# Height distribution of HfO$_2$ islands from an ensemble backscattering spectrum

I want the distribution of island heights from one Hf backscattering spectrum, taken with a beam that covers many islands and the bare silicon between them. The spectrum, once converted to depth and corrected for the cross section, is proportional to the probability that the local height exceeds that depth.

## Premises and conventions

1. The irradiated area is $A$. At lateral position $\mathbf r$ the oxide fills the column from the substrate to the height $T(\mathbf r)\ge 0$, without voids. Islands have vertical walls and flat tops, and $T=0$ on bare silicon.
2. The fluence is uniform over $A$, and the number of incident ions is $Q$. I define $P$ by choosing $\mathbf r$ uniformly in $A$, so $P(T>x)$ is the fraction of the area with local height above $x$.
3. Ions enter vertically with energy $E_0$ and are detected after scattering straight back. Inward and outward paths coincide. I treat every direction within the small detector solid angle $\Omega$ as vertical.
4. Each detected ion has had one backscattering event. Between events it moves in a straight line and loses energy at the rate $S(E)>0$ per unit path, with $S$ continuous. I leave out straggling and detector resolution, and treat the detection efficiency as one and beam attenuation as zero.
5. The Hf atoms have uniform number density $n$ in the oxide and one mass $M$. The ion mass is $m<M$.
6. The Hf cross section per solid angle is $\sigma(E)\propto E^{-2}$, the Rutherford energy dependence at fixed angle.

The depth $x$ is measured downward from the local top surface. I write $H(E)$ for the Hf counts per unit detected energy, taken as an expectation value.

## Step 1: detected energy depends on depth alone

An ion that meets an island of height $T$ loses no energy in the vacuum above it. It enters the oxide at the top with energy $E_0$, whatever the value of $T$. Its energy on reaching depth $x$ is $E_{\rm in}(x)$, fixed by

$$\frac{dE_{\rm in}}{dx}=-S(E_{\rm in}),\qquad E_{\rm in}(0)=E_0 .$$

For the head-on elastic collision let $v$ be the ion speed before, $v'$ its backward speed after, and $V$ the forward speed of the Hf atom. Momentum conservation and reversal of the relative velocity give

$$mv=-mv'+MV,\qquad V+v'=v .$$

Eliminating $V$ gives $v'/v=(M-m)/(M+m)$. The energy is therefore multiplied by

$$K=\left(\frac{M-m}{M+m}\right)^2 .$$

The ion then returns through the same column over the length $x$. Its detected energy $E(x)$ satisfies

$$\int_{E(x)}^{K E_{\rm in}(x)}\frac{d\varepsilon}{S(\varepsilon)}=x .$$

The height $T$ appears nowhere in these equations. Events at equal $x$ in islands of different height thus have equal detected energy.

I also need the width of the energy interval that belongs to $dx$. Differentiating the last equation gives

$$\frac{K\,E_{\rm in}'(x)}{S(KE_{\rm in})}-\frac{E'(x)}{S(E)}=1 .$$

With $E_{\rm in}'=-S(E_{\rm in})$ this becomes

$$J(x)\equiv-\frac{dE}{dx}=S(E)\left[1+K\,\frac{S(E_{\rm in})}{S(KE_{\rm in})}\right].$$

Every factor is positive, so $E(x)$ decreases strictly and can be inverted to $x(E)$ as long as the ion emerges.

## Step 2: the yield is a survival probability

Consider the depth interval from $x$ to $x+dx$ and a lateral element $d^2r$. If $T(\mathbf r)>x$, the element contains $n\,d^2r\,dx$ Hf atoms at that depth. If $T(\mathbf r)<x$, it contains none. The fluence is $Q/A$, so the counts from this depth interval are

$$dN=\frac{Q}{A}\,\Omega\,\sigma(E_{\rm in}(x))\,n\,dx\int_A \mathbf 1[T(\mathbf r)>x]\,d^2r .$$

The integral is $A\,P(T>x)$. Hence

$$dN=Q\,\Omega\,n\,\sigma(E_{\rm in}(x))\,P(T>x)\,dx .$$

The same counts appear in the spectrum as $H(E)\,J(x)\,dx$. I define the corrected yield as

$$y(x)=\frac{H(E(x))\,J(x)}{Q\,\Omega\,n\,\sigma(E_{\rm in}(x))}$$

and obtain

$$\boxed{\,y(x)=P(T>x)\,}$$

A closed film thicker than $x$ has $P(T>x)=1$. With the same $Q$, $\Omega$, $n$ and $E_0$, its spectrum is

$$H_{\rm film}(E)=\frac{Q\,\Omega\,n\,\sigma(E_{\rm in})}{J(x)} .$$

It follows that $y(x(E))=H(E)/H_{\rm film}(E)$, which fixes the absolute scale of $y$ without separate values of $Q$, $\Omega$ and $n$.

## Step 3: density and coverage

The cumulative distribution is $P(T\le x)=1-y(x)$. Where it is differentiable at $x>0$, the height density per unit of total area is

$$f(x)=-\frac{dy}{dx}.$$

A group of islands with one common height gives instead a downward step in $y$, and the step size is the area fraction of that group.

Bare silicon needs separate treatment. As $x$ falls to zero from above, $y$ tends to

$$y(0^+)=P(T>0)\equiv\varphi ,$$

the covered fraction. The full distribution has a point mass $1-\varphi$ at $T=0$. When the island heights have a density,

$$\int_0^\infty f(x)\,dx=y(0^+)-y(\infty)=\varphi .$$

The density normalised over the covered area is therefore $f_{\rm isl}(x)=-y'(x)/\varphi$.

This density weights islands by footprint. If island $i$ has height $h_i$ and footprint $a_i$, its contribution to the probability is $a_i/A$, and the mean height over the covered area is $\sum a_ih_i/\sum a_i$. For equal footprints this is the mean per island.

## Step 4: moments without differentiating

For any height $T\ge0$,

$$T=\int_0^\infty \mathbf 1[T>x]\,dx,\qquad \frac{T^2}{2}=\int_0^\infty x\,\mathbf 1[T>x]\,dx ,$$

because the indicator cuts both integrals off at $x=T$. I average over the area. The integrands are non-negative, so Tonelli's theorem lets me exchange average and integral:

$$I_0\equiv\int_0^\infty y\,dx=\langle T\rangle,\qquad I_1\equiv\int_0^\infty x\,y\,dx=\frac{\langle T^2\rangle}{2}.$$

These averages include the bare area, where $T=0$ adds nothing to either numerator. Dividing by $\varphi$ gives the averages over the covered area:

$$\langle T\rangle_{\rm isl}=\frac{I_0}{\varphi},\qquad \langle T^2\rangle_{\rm isl}=\frac{2I_1}{\varphi},\qquad s^2=\frac{2I_1}{\varphi}-\left(\frac{I_0}{\varphi}\right)^2 .$$

Here $s$ is the standard deviation of height over the covered area. $I_0$ is the thickness of the closed film that would hold the same oxide volume at the same density.

## Step 5: closed formulas for a square-root stopping law

For the illustration I assume $S(E)=S_0\sqrt{E/E_0}$, with $S_0$ the stopping at the incident energy. On the inward path

$$\frac{d}{dx}\sqrt{\frac{E_{\rm in}}{E_0}}=\frac{-S(E_{\rm in})}{2\sqrt{E_0E_{\rm in}}}=-\frac{S_0}{2E_0},$$

so

$$\sqrt{\frac{E_{\rm in}}{E_0}}=1-\frac{S_0x}{2E_0}.$$

The collision multiplies this root by $\sqrt K$, and the return path subtracts another $S_0x/(2E_0)$:

$$\sqrt{\frac{E}{E_0}}=\sqrt K-(1+\sqrt K)\frac{S_0x}{2E_0}.$$

Solving for depth,

$$x(E)=\frac{2E_0}{S_0}\,\frac{\sqrt K-\sqrt{E/E_0}}{1+\sqrt K}.$$

The ratio $S(E_{\rm in})/S(KE_{\rm in})$ is $1/\sqrt K$, so Step 1 gives $J=S_0\sqrt{E/E_0}\,(1+\sqrt K)$. At the front edge $E=KE_0$, and thus

$$\frac{J(x)}{J(0)}=\sqrt{\frac{E}{KE_0}} .$$

The cross section contributes

$$\frac{\sigma(E_0)}{\sigma(E_{\rm in})}=\left(\frac{E_{\rm in}}{E_0}\right)^2=\left(1-\frac{S_0x}{2E_0}\right)^4 .$$

Let $H_{\rm f}=Q\,\Omega\,n\,\sigma(E_0)/J(0)$ be the front-edge height of the closed-film spectrum. Substitution into the definition of $y$ gives the working formula

$$y(x)=\frac{H(E)}{H_{\rm f}}\,\sqrt{\frac{E}{KE_0}}\left(1-\frac{S_0x}{2E_0}\right)^4 .$$

## Numerical illustration: partly covered silicon

I take a model sample of HfO$_2$ islands on silicon and He ions of 100 keV. The masses are 4.0026 amu for He, 178.49 amu for Hf and 28.085 amu for Si. The stopping $S_0$ is an assumed 0.2 keV/nm. The heights below are therefore those of the model.

The kinematic factor is $K=$ 0.9142, which puts the Hf front edge at 91.42 keV. The largest energy of an ion scattered by silicon is 56.3 keV, for scattering at the bare surface. This is below the lowest Hf energy I use. Oxygen is lighter than silicon and heavier than He, and $K$ increases with target mass for $M>m$, so its signal also lies below the Hf readings.

A closed film measured with the same number of ions has the made-up front-edge reading $H_{\rm f}=$ 1000 counts/keV. The island readings $H$ are also made up, and I treat them as free of counting noise. The first one is the limit at the front edge. The last column is the share of the covered area whose height lies between the depth in the row above and the depth in that row.

| $E$ (keV) | $H$ (counts/keV) | $x$ (nm) | $y$ | Share of covered area |
|---:|---:|---:|---:|---:|
| 91.42 | 400 | 0 | 0.4000 | – |
| 90.5 | 405 | 2.46 | 0.3990 | 0.002 |
| 89.5 | 411 | 5.16 | 0.3983 | 0.002 |
| 88.5 | 300 | 7.87 | 0.2860 | 0.281 |
| 87.5 | 110 | 10.59 | 0.1031 | 0.457 |
| 86.5 | 0 | 13.33 | 0 | 0.258 |

The raw counts rise over the first three readings, while $y$ falls. Without the correction, $-dH/dx$ would give a negative density there. After it, $y$ decreases from row to row, as a survival probability may.

Between readings I take $y$ as linear in $x$, which means a uniform height density within each interval. Beyond the last reading $y$ stays zero, because it is non-negative and cannot increase. For a segment from $(x_i,y_i)$ to $(x_{i+1},y_{i+1})$ the contributions are

$$\Delta I_0=\frac{(x_{i+1}-x_i)(y_i+y_{i+1})}{2},$$

$$\Delta I_1=\frac{x_{i+1}-x_i}{6}\Big[x_i(2y_i+y_{i+1})+x_{i+1}(y_i+2y_{i+1})\Big].$$

Summing the five segments gives:

- covered fraction $\varphi=$ 0.400;
- mean height over the whole area $I_0=$ 3.66 nm;
- first moment of the yield $I_1=$ 17.7 nm$^2$, hence $\langle T^2\rangle=$ 35.4 nm$^2$;
- mean height over the covered area $I_0/\varphi=$ 9.14 nm;
- standard deviation over the covered area $s=$ 2.19 nm.

The model sample thus holds as much oxide as a closed film of 3.66 nm, arranged in islands with a footprint-weighted mean height of 9.14 nm.

The equal-volume film thickness of 3.66 nm lies on the plateau of the island distribution, whereas the mean island height of 9.14 nm lies on its falling part. The plot shows the corrected yield $y$ against depth for $E_0=$ 100 keV and $S_0=$ 0.2 keV/nm, with the linear interpolation used for the moments. In this model only a share of 0.004 of the covered area is lower than 5.16 nm, so almost none of it has a height near that of the equivalent film.

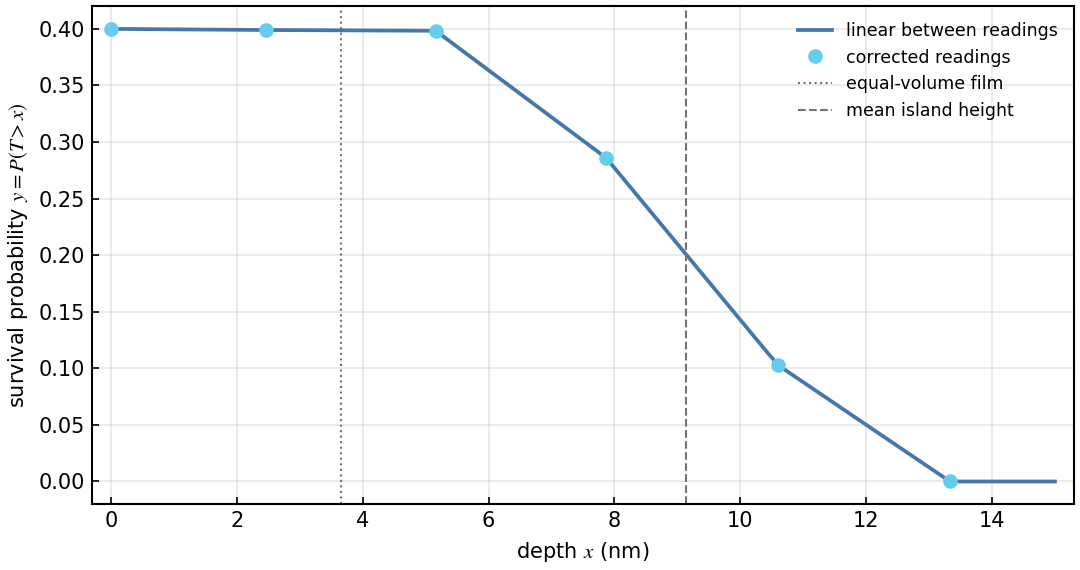

